## Ions, neutrals and the isotope effect in desorption from W(100)

An electronic excitation at time zero puts adsorbed hydrogen on a repulsive ionic curve above a rigid W(100) surface. The task is to find the probability $P_{\rm des}$ that an excited atom leaves the surface in any charge state, and the ratio of the total desorption cross sections of H and D.

**Premises.** The nucleus moves classically along the surface normal and starts at rest at $x=0$, the minimum of the ground-state curve. With $u=e^{-x/\ell}$, the model has

- kinetic energy on the ionic curve: $K(x)=K_\infty(1-u)$;
- ground-state curve of the neutral, zero at infinity: $V_0(x)=-E_b(2u-u^2)$;
- quenching rate from the ionic to the ground-state curve: $R(x)=R_0u$.

Quenching preserves position and kinetic energy, and no second excitation follows. Both isotopes have the same curves, rate and excitation cross section $\sigma_{\rm exc}$, so each cross section is $\sigma_{\rm exc}$ times a probability.

The assumed parameters are $K_\infty$ = 4 eV, $E_b$ = 3 eV, $\ell$ = 0.5 Å and $R_0$ = 10¹⁵ s⁻¹. The nuclear masses are 1.00728 u for H and 2.01355 u for D. All numerical results below are those of this model.

### An attempt that is wrong

*This attempt contains an error, and its answer for total desorption is wrong.*

1. The probability $S(x)$ of still being on the ionic curve at $x$ obeys $dS/dx=-(R/v)S$, with $v=\sqrt{2K/M}$ and $S(0)=1$.
2. Since $dx=-\ell\,du/u$,
$$\int_0^x\frac{R}{v}\,dx'=R_0\ell\sqrt{\frac{M}{2K_\infty}}\int_u^1\frac{du'}{\sqrt{1-u'}}=\Lambda\sqrt{1-u},\qquad \Lambda=R_0\ell\sqrt{\frac{2M}{K_\infty}} .$$
3. A quenched atom is back on the binding curve and stays on the surface. Hence $P_{\rm des}=S(\infty)=e^{-\Lambda}$.
4. For H this gives $P_{\rm des}$ = 0.0270, for D it gives 0.00605, and the ratio of total desorption cross sections is 4.46.

### The symptom

The answer $e^{-\Lambda}$ does not contain the binding energy $E_b$. Let $E_b\to0$ at fixed $K_\infty$. The ground-state curve then becomes flat, and an atom quenched at any $x>0$ keeps its outward velocity and leaves. The desorption probability must tend to 1, but the attempt still gives $e^{-\Lambda}<1$.

### The faulty line

Line 3 is at fault. Return to the ground-state curve means capture if the total energy there is negative. An atom quenched with $K(x)+V_0(x)>0$ moves outward and escapes as a neutral. Lines 1 and 2 stand, and $e^{-\Lambda}$ is the probability of leaving as an *ion*.

### The mended derivation

The critical distance $x_c$ is where the total energy after quenching vanishes:
$$K_\infty(1-u_c)=E_b(2u_c-u_c^2).$$
This quadratic equation has one root between 0 and 1,
$$u_c=\frac{2E_b+K_\infty-\sqrt{4E_b^2+K_\infty^2}}{2E_b},\qquad x_c=-\ell\ln u_c .$$
For $x>x_c$ the energy is positive. Neutrals formed there contribute
$$P_0=\int_{x_c}^{\infty}\frac{R}{v}\,S\,dx=S(x_c)-S(\infty).$$
Adding the ions, $P_{\rm ion}=S(\infty)$, gives
$$P_{\rm ion}=e^{-\Lambda},\qquad P_{\rm des}=P_{\rm ion}+P_0=S(x_c)=e^{-\Lambda\sqrt{1-u_c}} .$$
As $E_b\to0$, $u_c\to1$ and $P_{\rm des}\to1$, which removes the symptom.

For both isotopes $P_{\rm des}$ falls from nearly 1 at weak binding towards the constant $P_{\rm ion}$ as $E_b$ grows. The two probabilities are plotted against $E_b$ on a logarithmic scale, with $K_\infty$ = 4 eV, $\ell$ = 0.5 Å and $R_0$ = 10¹⁵ s⁻¹ held fixed. The vertical line marks the assumed $E_b$ = 3 eV, where $P_{\rm des}$ still lies clearly above $P_{\rm ion}$ for H and for D.

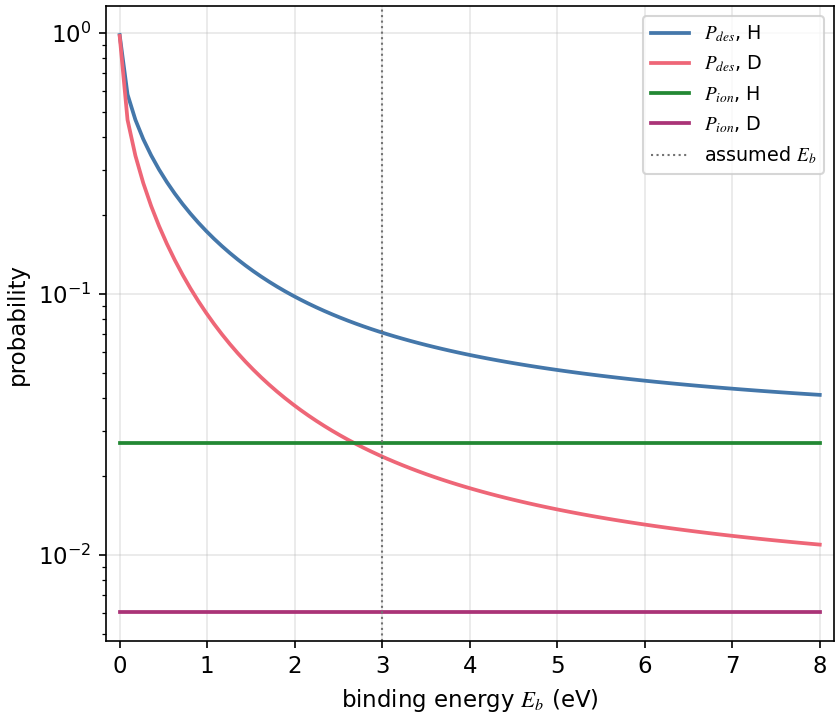

The energy balance does not contain $M$, so $x_c$ is the same for both isotopes. Both exponents are therefore proportional to $\sqrt M$, and
$$\frac{\sigma_j({\rm H})}{\sigma_j({\rm D})}=\left[\frac{1}{P_j({\rm H})}\right]^{\sqrt{M_{\rm D}/M_{\rm H}}-1},\qquad j={\rm ion},\ {\rm des}.$$
The probability on the right must belong to the same channel as the cross sections on the left. The neutral probability $P_0$ is a difference of two exponentials and does not follow this power law: its isotope ratio is 2.48, whereas inserting $P_0({\rm H})$ in the law would give 3.64.

### The size of the error

The critical distance is $x_c$ = 0.383 Å.

| Total desorption | Wrong attempt | Mended result |
|---|---|---|
| $P_{\rm des}({\rm H})$ | 0.0270 | 0.0712 |
| $P_{\rm des}({\rm D})$ | 0.00605 | 0.0238 |
| $\sigma_{\rm des}({\rm H})/\sigma_{\rm des}({\rm D})$ | 4.46 | 2.99 |

The attempt puts the total yield too low by 62.1 % for H and by 74.6 % for D. These percentages are the neutral shares of the desorbing atoms. Because the share is larger for D, the attempt overstates the isotope ratio of total desorption, by 49.4 %. For the ions H⁺ and D⁺ alone, the ratio 4.46 is correct.